\section*{Worked problem: the Casida equation and the charge-transfer limit of adiabatic Kohn--Sham response}

\subsection*{Statement}

Two neutral closed-shell molecules of a process gas, an electron donor and an electron acceptor, are held in vacuum with fixed nuclei, their centres a distance $R$ apart. The pair is described by a model, and the numerical results are those of the model. We write $\kappa=e^2/(4\pi\varepsilon_0)=14.40$~eV\,\AA, which equals 1 in atomic units, and $\omega$ denotes an excitation energy, that is, $\hbar$ times an angular frequency.

The exchange-correlation energy consists of a fraction $c_x$ of Fock exchange and a semilocal remainder $E_{\rm sl}[n]$, so that $c_x=0$ is a semilocal functional. The response is adiabatic: the ground-state functional is evaluated with the instantaneous orbitals. The kernel $f_{xc}=\delta^2E_{\rm sl}/\delta n(\mathbf r)\,\delta n(\mathbf r')$, taken at the spin-unpolarised reference density, is then independent of $\omega$. Orbitals are real, $i,j$ label occupied and $a,b$ virtual spatial orbitals, and their energies are $\varepsilon_i$ and $\varepsilon_a$. With $f_{Hxc}=\kappa/|\mathbf r-\mathbf r'|+f_{xc}$, define
\begin{equation}
\begin{aligned}
(pq|rs)&=\iint \phi_p(\mathbf r)\phi_q(\mathbf r)\,\frac{\kappa}{|\mathbf r-\mathbf r'|}\,\phi_r(\mathbf r')\phi_s(\mathbf r')\,d^3r\,d^3r',\\
\Gamma_{ia,jb}&=\iint \phi_i(\mathbf r)\phi_a(\mathbf r)\,f_{Hxc}(\mathbf r,\mathbf r')\,\phi_j(\mathbf r')\phi_b(\mathbf r')\,d^3r\,d^3r',\\
D_{ia,jb}&=(\varepsilon_a-\varepsilon_i)\,\delta_{ij}\delta_{ab}.
\end{aligned}
\label{eq:defs}
\end{equation}

The model retains one transition, from an $s$-type donor orbital at the origin to a $p_x$-type acceptor orbital at $R\hat{\mathbf z}$:
\begin{equation}
\phi_i(\mathbf r)=(\pi\ell^2)^{-3/4}e^{-r^2/2\ell^2},\qquad
\phi_a(\mathbf r)=\sqrt2\,\frac{x}{\ell}\,\phi_i(\mathbf r-R\hat{\mathbf z}).
\label{eq:orbitals}
\end{equation}
Both are normalised, and they are orthogonal at every $R$ because their product is odd in $x$. The following data are assumed.
\begin{itemize}
\item The orbital width is $\ell=1.5$~\AA.
\item The kernel is $f_{xc}=-(1-c_x)\lambda\,\delta(\mathbf r-\mathbf r')$ with $\lambda=20$~eV\,\AA$^3$.
\item The isolated donor has the vertical ionisation energy $\mathrm{IP}=10$~eV, and the isolated acceptor has the vertical electron affinity $\mathrm{EA}=1$~eV.
\item The orbital gap is independent of $R$. It equals $\Delta_0=4$~eV at $c_x=0$ and rises linearly to $\mathrm{IP}-\mathrm{EA}$ at $c_x=1$:
\end{itemize}
\begin{equation}
\varepsilon_a-\varepsilon_i=\Delta_0+c_x(\mathrm{IP}-\mathrm{EA}-\Delta_0).
\label{eq:gap}
\end{equation}

\begin{enumerate}
\item[(a)] Derive the singlet response equations for any number of transitions. Reduce them for $c_x=0$ to a symmetric eigenvalue problem for $\omega^2$, and find the single-pole limit.
\item[(b)] Evaluate the integrals of the model, and find $\omega$ for $c_x=0$ at $R=3$~\AA.
\item[(c)] Find $\omega$ through order $1/R$ for zero donor--acceptor overlap, and compare it with the difference of the many-electron energies.
\item[(d)] Tabulate $\omega$ for $c_x=0$, $1/4$ and $1$ at $R=6$, $10$ and $20$~\AA, and determine the error of the charge-transfer energy.
\item[(e)] Extend (c) to charged fragments, and apply the result to stretched LiH described by the closed-shell reference Li$^+$H$^-$.
\end{enumerate}

\subsection*{Solution}

\paragraph{(a) The response equations.}
Let $\gamma$ be the density matrix of one spin. In a singlet oscillation both spins share the same $\gamma$, and the density is $n(\mathbf r)=2\gamma(\mathbf r,\mathbf r)$. The equation of motion is $i\hbar\,\partial_t\gamma=[h,\gamma]$, where $h$ is the one-electron Hamiltonian built from $\gamma$. The reference $\gamma_0$ projects onto the occupied eigenfunctions of $h_0$. An excitation energy is a value of $\omega$ at which a small oscillation $\delta\gamma\,e^{-i\omega t/\hbar}$, together with its Hermitian conjugate, persists without an external field. To first order,
\begin{equation}
\omega\,\delta\gamma=[h_0,\delta\gamma]+[\delta h,\gamma_0].
\label{eq:motion}
\end{equation}
The condition $\gamma^2=\gamma$ makes the occupied--occupied and virtual--virtual blocks of $\delta\gamma$ vanish at this order. Hence
\begin{equation}
\begin{aligned}
\delta\gamma(\mathbf r,\mathbf r')&=\sum_{jb}\bigl[X_{jb}\,\phi_b(\mathbf r)\phi_j(\mathbf r')+Y_{jb}\,\phi_j(\mathbf r)\phi_b(\mathbf r')\bigr],\\
\delta n(\mathbf r)&=2\sum_{jb}(X_{jb}+Y_{jb})\,\phi_j(\mathbf r)\phi_b(\mathbf r),
\end{aligned}
\end{equation}
where the factor 2 counts the spins. The change $\delta h$ consists of the local potential $\int f_{Hxc}\,\delta n\,d^3r'$ and the nonlocal exchange term $-c_x\kappa\,\delta\gamma(\mathbf r,\mathbf r')/|\mathbf r-\mathbf r'|$. Its virtual--occupied elements are
\begin{equation}
\delta h_{ai}=\sum_{jb}\Bigl\{2\Gamma_{ia,jb}(X_{jb}+Y_{jb})-c_x\bigl[(ij|ab)X_{jb}+(ib|ja)Y_{jb}\bigr]\Bigr\},
\end{equation}
and $\delta h_{ia}$ is the same expression with $X$ and $Y$ interchanged. The $ai$ and $ia$ elements of Eq.~\eqref{eq:motion} read
\begin{equation}
\omega X_{ia}=(\varepsilon_a-\varepsilon_i)X_{ia}+\delta h_{ai},\qquad
-\omega Y_{ia}=(\varepsilon_a-\varepsilon_i)Y_{ia}+\delta h_{ia}.
\end{equation}
In matrix form they become
\begin{equation}
\begin{pmatrix}A&B\\-B&-A\end{pmatrix}\begin{pmatrix}X\\Y\end{pmatrix}=\omega\begin{pmatrix}X\\Y\end{pmatrix},
\label{eq:response}
\end{equation}
with the real symmetric blocks
\begin{equation}
\begin{aligned}
A_{ia,jb}&=D_{ia,jb}+2\Gamma_{ia,jb}-c_x(ij|ab),\\
B_{ia,jb}&=2\Gamma_{ia,jb}-c_x(ib|ja).
\end{aligned}
\label{eq:AB}
\end{equation}
The difference and the sum of the two rows give $(A+B)(X+Y)=\omega(X-Y)$ and $(A-B)(X-Y)=\omega(X+Y)$. Eliminating $X-Y$ leaves
\begin{equation}
(A-B)(A+B)(X+Y)=\omega^2(X+Y).
\label{eq:squared}
\end{equation}

For $c_x=0$ the kernel cancels from the difference of the blocks, so that $A-B=D$ is diagonal, while $A+B=D+4\Gamma$. If all orbital gaps are positive, $D^{1/2}$ is real and invertible. The substitution $X+Y=D^{1/2}F$ then yields the Casida equation,
\begin{equation}
\Omega F=\omega^2F,\qquad \Omega=D^2+4D^{1/2}\Gamma D^{1/2}.
\label{eq:casida}
\end{equation}
When a single transition is retained, $D$ and $\Gamma$ are numbers, and
\begin{equation}
\omega=\sqrt{D(D+4\Gamma)}=D+2\Gamma-\frac{2\Gamma^2}{D}+\dots
\label{eq:single}
\end{equation}
The series converges for $4|\Gamma|<D$. Its first two terms are the single-pole limit, $\omega_{\rm sp}=D+2\Gamma$. Since $\omega_{\rm sp}^2-\omega^2=4\Gamma^2$, this limit exceeds the root by $4\Gamma^2/(\omega_{\rm sp}+\omega)$.

\paragraph{(b) The integrals of the model.}
For one transition and any $c_x$, Eqs.~\eqref{eq:AB} and \eqref{eq:squared} give
\begin{equation}
\omega^2=\bigl[D-c_x(J-M)\bigr]\bigl[D+4\Gamma-c_x(J+M)\bigr],
\label{eq:hybrid}
\end{equation}
where $J=(ii|aa)$ and $M=(ia|ia)$. Put $s=R/\ell$ and $G(\mathbf r)=\phi_i^2=(\pi\ell^2)^{-3/2}e^{-r^2/\ell^2}$. The Fourier transform of $G$ is $e^{-k^2\ell^2/4}$. Completing the square in the product of the orbitals \eqref{eq:orbitals} gives the transition density
\begin{equation}
\phi_i\phi_a=e^{-s^2/4}\,\sqrt2\,\frac{x}{\ell}\,G\bigl(\mathbf r-\tfrac12R\hat{\mathbf z}\bigr),
\end{equation}
whose transform has the squared modulus $\tfrac12k_x^2\ell^2e^{-k^2\ell^2/2}e^{-s^2/2}$. The Coulomb interaction transforms into $4\pi\kappa/k^2$, and $k_x^2$ averages to $k^2/3$ over directions. Therefore
\begin{equation}
M=\frac{2\kappa}{\pi}\,e^{-s^2/2}\int_0^\infty\frac{k^2\ell^2}{6}\,e^{-k^2\ell^2/2}\,dk
=\frac{\kappa}{\ell}\,\frac{e^{-s^2/2}}{3\sqrt{2\pi}}.
\label{eq:M}
\end{equation}
The contact kernel requires $\int\phi_i^2\phi_a^2\,d^3r=\tfrac12(2\pi\ell^2)^{-3/2}e^{-s^2/2}$, which has the same dependence on $s$. Adding the two contributions,
\begin{equation}
\Gamma=\bigl[1-(1-c_x)\eta\bigr]M,\qquad \eta=\frac{3\lambda}{4\pi\kappa\ell^2}.
\label{eq:K}
\end{equation}

The integral $J$ couples two orbital densities, each of unit weight. Two distributions $G$ a distance $R$ apart have the Coulomb energy
\begin{equation}
U(R)=\frac{2\kappa}{\pi}\int_0^\infty e^{-k^2\ell^2/2}\,\frac{\sin kR}{kR}\,dk=\frac{\kappa}{R}\,\operatorname{erf}\frac{s}{\sqrt2}.
\end{equation}
About its own centre the acceptor density is $\phi_a^2=2x^2G/\ell^2=G+\tfrac12\ell^2\partial_x^2G$. The derivative can be transferred to the separation vector, and on the $z$ axis $\partial_x^2U=U'(R)/R$. Thus $J=U+\ell^2U'/(2R)$, or
\begin{equation}
J=\frac{\kappa}{\ell}\left[\Bigl(\frac1s-\frac1{2s^3}\Bigr)\operatorname{erf}\frac{s}{\sqrt2}+\frac{e^{-s^2/2}}{\sqrt{2\pi}\,s^2}\right].
\label{eq:J}
\end{equation}
At large $s$ the integrals $M$ and $\Gamma$ decay as $e^{-s^2/2}$, whereas $J$ approaches $\kappa/R-\kappa\ell^2/(2R^3)$.

The data give $\kappa/\ell=9.60$~eV and the pure number $\eta=0.147$. At $R=3$~\AA\ we have $s=2$ and $M=0.1728$~eV. For $c_x=0$ it follows that $\Gamma=0.1473$~eV and $D=4$~eV, so that
\begin{equation}
\begin{aligned}
\omega&=\sqrt{(4\ \text{eV})(4.589\ \text{eV})}=4.284\ \text{eV},\\
\omega_{\rm sp}&=4\ \text{eV}+2\,(0.1473\ \text{eV})=4.295\ \text{eV}.
\end{aligned}
\end{equation}
The Coulomb term and the kernel together raise the excitation energy by $0.284$~eV above the orbital gap, and the single-pole limit lies $0.010$~eV above the root.

\paragraph{(c) Zero overlap.}
Return to an arbitrary finite set of transitions. Let each orbital belong to one fragment, let the product of any donor orbital with any acceptor orbital vanish everywhere, and let $f_{xc}$ be finite. Take $i$ on the donor and $a$ on the acceptor. Because $\phi_i\phi_a=0$, the whole row $\Gamma_{ia,jb}$ vanishes by Eq.~\eqref{eq:defs}. For $c_x=0$ the transition then decouples in Eq.~\eqref{eq:casida}, and its energy is the orbital gap $\varepsilon_a-\varepsilon_i$.

The Fock terms pair the orbitals differently. The integral $(ij|ab)$ survives when $j$ is on the donor and $b$ on the acceptor. By orthonormality the two products integrate to $\delta_{ij}$ and $\delta_{ab}$, and the multipole expansion gives
\begin{equation}
(ij|ab)=\frac{\kappa}{R}\,\delta_{ij}\delta_{ab}+O(R^{-2}).
\end{equation}
The integral $(ib|ja)$ survives when $b$ is on the donor and $j$ on the acceptor. Both products then integrate to zero, so the expansion starts with the dipole--dipole term of order $R^{-3}$. Through order $1/R$, row $ia$ of $B$ vanishes and row $ia$ of $A$ is diagonal. Equation~\eqref{eq:response} has the solution $X_{ia}=1$, with all other amplitudes zero, and
\begin{equation}
\boxed{\;\omega=\varepsilon_a-\varepsilon_i-c_x\frac{\kappa}{R}+O(R^{-2}).\;}
\label{eq:ct}
\end{equation}

The many-electron energy difference follows from a cycle. Removing an electron from the isolated donor costs $\mathrm{IP}$, and attaching it to the isolated acceptor releases $\mathrm{EA}$. Bringing the resulting ions to the distance $R$ adds $-\kappa/R$, whereas the interaction of the neutral molecules has no term of order $1/R$. Hence
\begin{equation}
\omega_{\rm CT}=\mathrm{IP}-\mathrm{EA}-\frac{\kappa}{R}+O(R^{-2}).
\label{eq:true}
\end{equation}
Adiabatic response thus contains the fraction $c_x$ of the electron--hole attraction, and its limit for $R\to\infty$ is the orbital gap in place of $\mathrm{IP}-\mathrm{EA}$.

\paragraph{(d) Numbers.}
Inserting Eqs.~\eqref{eq:gap}, \eqref{eq:M}, \eqref{eq:K} and \eqref{eq:J} into Eq.~\eqref{eq:hybrid} gives the following energies, all in eV. The last column is Eq.~\eqref{eq:true} through order $1/R$.
\begin{center}
\begin{tabular}{cccccc}
\hline
$R$ (\AA) & $J$ & $\omega$, $c_x=0$ & $\omega$, $c_x=1/4$ & $\omega$, $c_x=1$ & $\omega_{\rm CT}$\\
\hline
6 & 2.325 & 4.001 & 4.670 & 6.676 & 6.600\\
10 & 1.424 & 4.000 & 4.894 & 7.576 & 7.560\\
20 & 0.718 & 4.000 & 5.071 & 8.282 & 8.280\\
$\infty$ & 0 & 4.000 & 5.250 & 9.000 & 9.000\\
\hline
\end{tabular}
\end{center}
Subtracting Eq.~\eqref{eq:true} from Eq.~\eqref{eq:ct}, with the assumed gap \eqref{eq:gap}, gives the error through order $1/R$:
\begin{equation}
\omega-\omega_{\rm CT}=-(1-c_x)\Bigl(\mathrm{IP}-\mathrm{EA}-\Delta_0-\frac{\kappa}{R}\Bigr).
\label{eq:error}
\end{equation}
At $R=10$~\AA, where $\kappa/R=1.44$~eV, the error is $-3.56$~eV for $c_x=0$ and $-2.67$~eV for $c_x=1/4$. For $c_x=1$ it vanishes: the constant terms agree by the assumption \eqref{eq:gap}, and the $1/R$ terms agree by the result \eqref{eq:ct}. The difference that remains between the last two columns at this distance is the term $\kappa\ell^2/(2R^3)=0.016$~eV of $J$, which is of higher order than the terms kept in $\omega_{\rm CT}$.

Between $R=10$ and $20$~\AA, $\omega_{\rm CT}$ rises by $0.720$~eV. The result for $c_x=1/4$ rises by $0.176$~eV, about a quarter as much, and the semilocal result changes by less than a microelectronvolt. A different choice of $\Delta_0$ can cancel the error \eqref{eq:error} at one distance. For $c_x<1$ it cannot do so at two, since the term $(1-c_x)\kappa/R$ does not contain $\Delta_0$.

The semilocal curve flattens at the orbital gap $\Delta_0=4$~eV once the overlap has died out, while $\omega_{\rm CT}$ keeps climbing towards $\mathrm{IP}-\mathrm{EA}=9$~eV. The figure shows this by plotting $\omega$ from Eq.~\eqref{eq:hybrid} against $R$, with $\ell=1.5$~\AA\ and $\lambda=20$~eV\,\AA$^3$ held fixed, together with Eq.~\eqref{eq:true} through order $1/R$. Only the curve for $c_x=1$ joins $\omega_{\rm CT}$ at large $R$; that for $c_x=1/4$ rises slowly towards its own orbital gap of $5.25$~eV.

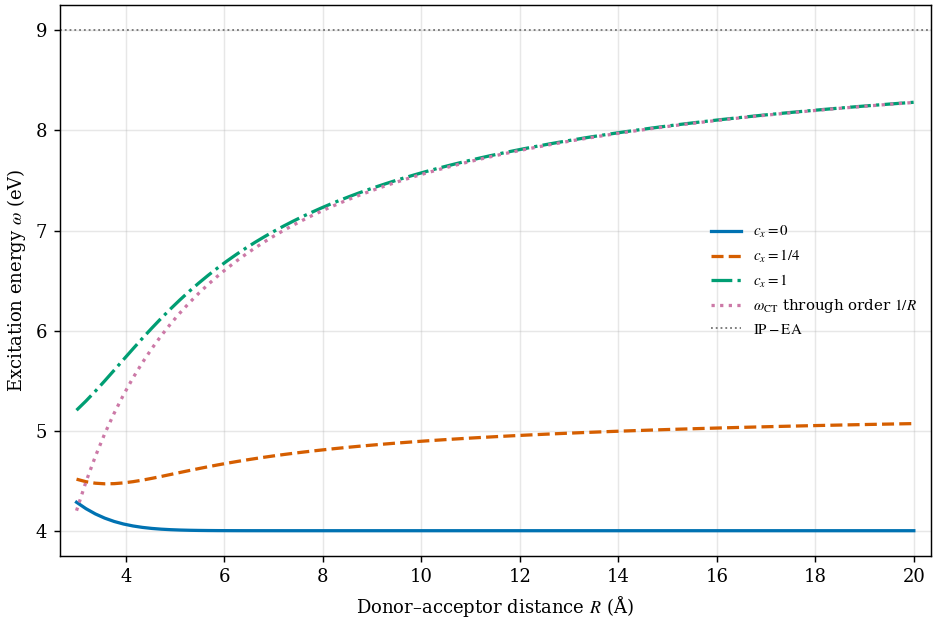

\paragraph{(e) Charged fragments and stretched LiH.}
Let the closed-shell donor and acceptor carry the charges $q_De$ and $q_Ae$ in a stationary reference state, with zero overlap as in (c). Through order $1/R$ each fragment lies in the uniform potential of the other's net charge. This shifts $\varepsilon_i$ by $-q_A\kappa/R$ and $\varepsilon_a$ by $-q_D\kappa/R$. With $\Delta_\infty$ the orbital gap at infinite separation, Eq.~\eqref{eq:ct} becomes
\begin{equation}
\omega=\Delta_\infty+(q_A-q_D-c_x)\frac{\kappa}{R}+O(R^{-2}).
\end{equation}
The transfer changes the product of the charge numbers from $q_Dq_A$ to $(q_D+1)(q_A-1)$, so that
\begin{equation}
\omega_{\rm CT}=\mathrm{IP}-\mathrm{EA}+(q_A-q_D-1)\frac{\kappa}{R}+O(R^{-2}).
\end{equation}
Equation~\eqref{eq:ct} was obtained from Eq.~\eqref{eq:response} without forming $D^{1/2}$, so these expressions hold for either sign of the gap. A negative $\omega_{\rm CT}$ places the charge-transferred state below the reference.

For Li$^+$H$^-$ the donor is H$^-$, with $q_D=-1$, and the acceptor is Li$^+$, with $q_A=1$. The transfer leads to the neutral atoms, and through order $1/R$
\begin{equation}
\omega=\Delta_\infty+(2-c_x)\frac{\kappa}{R},\qquad
\omega_{\rm CT}=\mathrm{IP}(\mathrm H^-)-\mathrm{EA}(\mathrm{Li}^+)+\frac{\kappa}{R}.
\end{equation}
At $R=10$~\AA\ the distance-dependent term is $2.88$~eV for a semilocal functional, against $1.44$~eV in the many-electron difference. For any fragment charges, the $1/R$ term of $\omega$ exceeds that of $\omega_{\rm CT}$ by $(1-c_x)\kappa/R$, the part of the electron--hole attraction that the Fock term does not supply.